# The Lippert–Mataga shift from two polarisation amplitudes

## Premises

I take a solute with two electronic states $i=g,e$, with relaxed vacuum energies $E_i$ and point dipoles $\mu_i$ along $z$ that do not respond to a field. The dipole sits at the centre of an empty sphere whose radius $a$ is the same in both states. Outside lies a linear, local, isotropic dielectric with static permittivity $\varepsilon$ and optical permittivity $n^2$, where $\varepsilon>n^2>1$. I use SI units and write

$$C=4\pi\varepsilon_0a^3,\qquad f(\varepsilon)=\frac{\varepsilon-1}{2\varepsilon+1},\qquad f_0=f(\varepsilon),\qquad f_\infty=f(n^2),\qquad \Delta f=f_0-f_\infty .$$

The solvent has a slow, orientational polarisation $\mathbf P_s$ with susceptibility $\chi_s=\varepsilon-n^2$ and a fast, electronic polarisation $\mathbf P_f$ with $\chi_f=n^2-1$. Its free energy has three parts: the energy of the dipole in the field of the bound charge, the Coulomb self-energy of that charge, and the local cost $\int P_k^2/(2\varepsilon_0\chi_k)\,dV$ for $k=s,f$.

I assume that $\mathbf P_f$ minimises the free energy at every instant. $\mathbf P_s$ is classical, equilibrates with the initial state before a transition and stays frozen during it. The photon energy is the difference between the free energies of the two states at that frozen polarisation.

## Reduction to two amplitudes

The bare field of the dipole is $\mu_i\mathbf u/(4\pi\varepsilon_0)$, with

$$\mathbf u=\frac{3\cos\theta\,\hat{\mathbf r}-\hat{\mathbf z}}{r^3},\qquad \int_{r>a}u^2\,dV=\frac{8\pi}{3a^3}.$$

I give both polarisations this shape,

$$\mathbf P_s=\frac{3x}{8\pi}\,\mathbf u,\qquad \mathbf P_f=\frac{3y}{8\pi}\,\mathbf u ,$$

so that $x$ and $y$ have the dimension of a dipole. Since $\nabla\cdot\mathbf u=0$ in the solvent, the bound charge lies on the cavity wall, with density $-3(x+y)\cos\theta/(4\pi a^3)$. It produces a uniform field $(x+y)/C$ along $z$ inside and the field $-(x+y)\mathbf u/(4\pi\varepsilon_0)$ outside. The field energies of the two regions are $(x+y)^2/(6C)$ and $(x+y)^2/(3C)$. Adding the three parts of the free energy gives my model:

$$G_i(x,y)=E_i+\frac1C\left[-\mu_i(x+y)+\frac{(x+y)^2}{2}+\frac{3x^2}{4\chi_s}+\frac{3y^2}{4\chi_f}\right].\tag{1}$$

The total field in the solvent is $\mathbf F=(\mu_i-x-y)\mathbf u/(4\pi\varepsilon_0)$. The continuum conditions $\mathbf P_k=\varepsilon_0\chi_k\mathbf F$ therefore reduce, at every point, to

$$\frac{3x}{2\chi_s}=\mu_i-x-y,\qquad \frac{3y}{2\chi_f}=\mu_i-x-y,$$

which are $\partial G_i/\partial x=0$ and $\partial G_i/\partial y=0$. The continuum free energy is strictly convex, so its minimum is unique. Equation (1) thus gives the exact continuum solution, both at equilibrium and with $x$ frozen.

## Closed-form solution

The condition on the fast amplitude gives $y=2f_\infty(\mu_i-x)$. Substituting it in (1), I find

$$G_i(x)=E_i+\frac1C\left[-f_\infty\mu_i^2-b\,\mu_ix+\frac{\kappa x^2}{2}\right],\tag{2}$$

$$b=1-2f_\infty=\frac{3}{2n^2+1},\qquad \kappa=b+\frac{3}{2\chi_s}.$$

The fast polarisation screens the coupling of the dipole to the slow amplitude by the factor $b$. The two coefficients combine to

$$\frac{b^2}{\kappa}=\frac{6(\varepsilon-n^2)}{(2\varepsilon+1)(2n^2+1)}=2\Delta f .$$

I now use $s=\kappa x/b$, the solute dipole with which a given slow polarisation would be in equilibrium. Completing the square gives

$$G_i(s)=E_i-\frac{f_0\mu_i^2}{C}+\frac{\Delta f}{C}(s-\mu_i)^2.\tag{3}$$

These are two parabolas of equal curvature with minima at $s=\mu_g$ and $s=\mu_e$. The solvent reorganisation energy $\lambda$ is the free energy released when the solvent relaxes after a vertical transition. With $\Delta\mu=\mu_e-\mu_g$, it has the same value in both directions:

$$\lambda=\frac{\Delta f\,\Delta\mu^2}{C}.\tag{4}$$

To describe a change of geometry I add one classical intramolecular coordinate $q$, with energy $\lambda_{\rm in}(q-q_i)^2$, $q_g=0$ and $q_e=1$. It is uncoupled from the solvent and, like $s$, equilibrates before a transition and is frozen during it. Absorption starts at $(s,q)=(\mu_g,0)$ and emission at $(\mu_e,1)$, so

$$h\nu_{\rm abs}=\Delta G+\lambda+\lambda_{\rm in},\qquad h\nu_{\rm em}=\Delta G-\lambda-\lambda_{\rm in},\tag{5}$$

where $\Delta G=E_e-E_g-f_0(\mu_e^2-\mu_g^2)/C$ is the gap between the minima. It cancels in the difference, which is the Lippert–Mataga relation:

$$\boxed{h(\nu_{\rm abs}-\nu_{\rm em})=2\lambda_{\rm in}+2\lambda=2\lambda_{\rm in}+\frac{2\,\Delta f\,\Delta\mu^2}{4\pi\varepsilon_0a^3}}\tag{6}$$

The solvent term is twice the solvent reorganisation energy, and the constant is twice the intramolecular one. In Gaussian units the solvent term reads $2\Delta f\,\Delta\mu^2/a^3$.

At temperature $T$, the Boltzmann distributions of $s$ and $q$ are Gaussians centred on the minimum of the initial state. The vertical gap is linear in both coordinates, so (5) gives the means and maxima of the gap distributions. The variance of $s$ is $Ck_BT/(2\Delta f)$ and the gap has slope $-2\Delta f\,\Delta\mu/C$ in $s$. The solvent therefore contributes

$$\sigma^2=2\lambda k_BT$$

to the variance of either distribution.

## Numbers for a model carbonyl in a water-like solvent

My model stands for an $n\to\pi^*$ transition of the kind of acetone in water. Its parameters are all assumed, and the results belong to the model. For the solute I assume $\mu_g$ = 3.0 D, $\mu_e$ = 1.5 D, $a$ = 0.3 nm, $E_e-E_g$ = 4.0 eV and $\lambda_{\rm in}$ = 0.25 eV. For the solvent I assume $\varepsilon$ = 80 and $n^2$ = 1.8, which give $f_0$ = 0.491, $f_\infty$ = 0.174 and $\Delta f$ = 0.317.

In the equilibrated ground state the amplitudes are $x$ = 2.91 D and $y$ = 0.0298 D. On absorption $x$ keeps its value and $y$ jumps to −0.492 D. The fast polarisation reverses because the frozen amplitude $x$ exceeds the new dipole $\mu_e$.

Equation (4) gives $\lambda$ = 16.5 meV. The transitions lie at $h\nu_{\rm abs}$ = 4.343 eV and $h\nu_{\rm em}$ = 3.810 eV. The solvent's share of the Stokes shift is 33.0 meV, or 266 cm⁻¹. Minimising (1) numerically at the four initial and final points gives 33.0 meV for the same quantity. At 300 K the solvent width is $\sigma$ = 29.2 meV.

The displacements of the two bands from their vacuum positions follow from (5):

$$\delta_{\rm abs}=\frac{f_0(\mu_g^2-\mu_e^2)}{C}+\lambda,\qquad \delta_{\rm em}=\frac{f_0(\mu_g^2-\mu_e^2)}{C}-\lambda .$$

I evaluate them for this solvent and for two further assumed permittivities at the same $n^2$.

| $\varepsilon$ | $\Delta f$ | $\delta_{\rm abs}$ (meV) | $\delta_{\rm em}$ (meV) | $2\lambda$ (meV) |
|---|---|---|---|---|
| 3 | 0.112 | 50.4 | 38.8 | 11.6 |
| 10 | 0.255 | 80.1 | 53.6 | 26.5 |
| 80 | 0.317 | 93.0 | 60.1 | 33.0 |

In each row both bands lie above their vacuum energies, and absorption is displaced further than emission. As a function of $\Delta f$ the Stokes shift is a straight line with intercept $2\lambda_{\rm in}$ and slope $2\Delta\mu^2/C$ = 104 meV. This slope fixes $\Delta\mu^2/a^3$ and leaves the sign of $\Delta\mu$ open.

Absorption is displaced further than emission at every $\varepsilon>n^2$, as the plot of $\delta_{\rm abs}$, $\delta_{\rm em}$ and their difference $2\lambda$ shows for fixed $n^2$ = 1.8, $a$ = 0.3 nm, $\mu_g$ = 3.0 D and $\mu_e$ = 1.5 D. The two displacements meet as $\varepsilon\to n^2$, where the slow polarisation vanishes and only the fast one shifts the bands. All three curves level off as $f_0$ approaches $1/2$: at $\varepsilon$ = 10 the solvent's share of the Stokes shift has already reached 80 % of its value at $\varepsilon$ = 80.

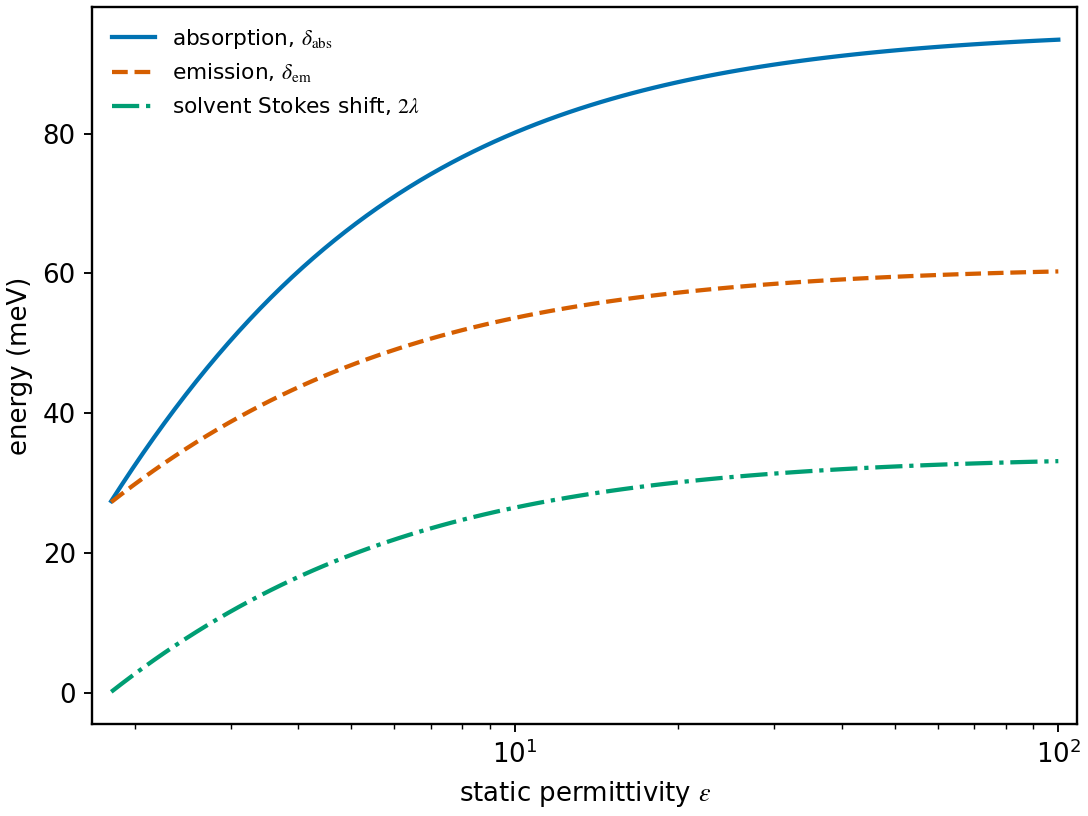

## Comparison with the general statement

Now let the vector $\rho_i$ hold the rigid charges or multipoles of state $i$. I couple it linearly to any medium whose free energy is a positive definite quadratic form in slow and fast coordinates, the same form for both states. Eliminating the fast coordinates leaves, for the slow coordinates $X$,

$$G_i(X)=E_i-\tfrac12\rho_i^{\mathsf T}K_\infty\rho_i-X^{\mathsf T}B\rho_i+\tfrac12X^{\mathsf T}AX,$$

with $A$ positive definite. The minimum lies at $X_i=A^{-1}B\rho_i$ and equals $E_i-\tfrac12\rho_i^{\mathsf T}K_0\rho_i$, where $K_0=K_\infty+B^{\mathsf T}A^{-1}B$. Thus $K_\infty$ and $K_0$ are minus the second derivatives of the free energy with respect to $\rho$, with $X$ frozen and relaxed respectively. Displacing $X$ from one state's minimum to the other's costs, on either surface,

$$\lambda=\tfrac12\,\Delta\rho^{\mathsf T}(K_0-K_\infty)\,\Delta\rho,\qquad \Delta\rho=\rho_e-\rho_g,\tag{7}$$

and the solvent Stokes shift is again $2\lambda$.

Equation (2) is the one-dimensional case, with $A=\kappa/C$, $B=b/C$, $K_\infty=2f_\infty/C$ and $K_0=2f_0/C$. For a central dipole of any direction, spherical symmetry makes each $K$ this number times the unit matrix. Equation (6) therefore holds for non-parallel dipoles with $\Delta\mu^2=|\boldsymbol\mu_e-\boldsymbol\mu_g|^2$.

To see what the point-dipole premise removes, I place charges $e_j$ on the axis at $|z_j|<a$, with moments $Q_l=\sum_j e_jz_j^l$. Near the wall, the potential of Legendre order $l$ has the radial factor $r^{-l-1}-w_lr^l/a^{2l+1}$ inside and $(1-w_l)r^{-l-1}$ outside, each multiplied by $Q_l/(4\pi\varepsilon_0)$. Continuity of the normal displacement gives

$$w_l(\varepsilon)=\frac{(l+1)(\varepsilon-1)}{(l+1)\varepsilon+l}.$$

Each $K$ is diagonal in $l$, with elements $w_l/(4\pi\varepsilon_0a^{2l+1})$, so (7) becomes

$$\lambda_{\rm axial}=\frac{1}{8\pi\varepsilon_0}\sum_{l\ge0}\frac{\Delta Q_l^2}{a^{2l+1}}\left[w_l(\varepsilon)-w_l(n^2)\right].\tag{8}$$

Since $w_1=2f$, the $l=1$ term is (4). Every term is non-negative, because $dw_l/d\varepsilon=(l+1)(2l+1)/[(l+1)\varepsilon+l]^2>0$. The Lippert–Mataga value is therefore a lower bound for axial charge rearrangements with the same $\Delta\mu$ in the same sphere.

If the transition moves charge between the points $z=\pm d/2$, then $\Delta Q_l=\Delta\mu\,(d/2)^{l-1}$ for odd $l$ and zero for even $l$. Dividing (8) by (4) gives

$$\frac{\lambda_{\rm axial}}{\lambda}=\sum_{l\ \rm odd}\left(\frac{d}{2a}\right)^{2l-2}\frac{w_l(\varepsilon)-w_l(n^2)}{2\Delta f}.$$

For an assumed separation $d$ = 0.12 nm, the full series exceeds the two-amplitude result by 0.17 %. The excess begins at order $(d/2a)^4$, so the general expression reduces to (6) as $d\to0$ at fixed $\Delta\mu$.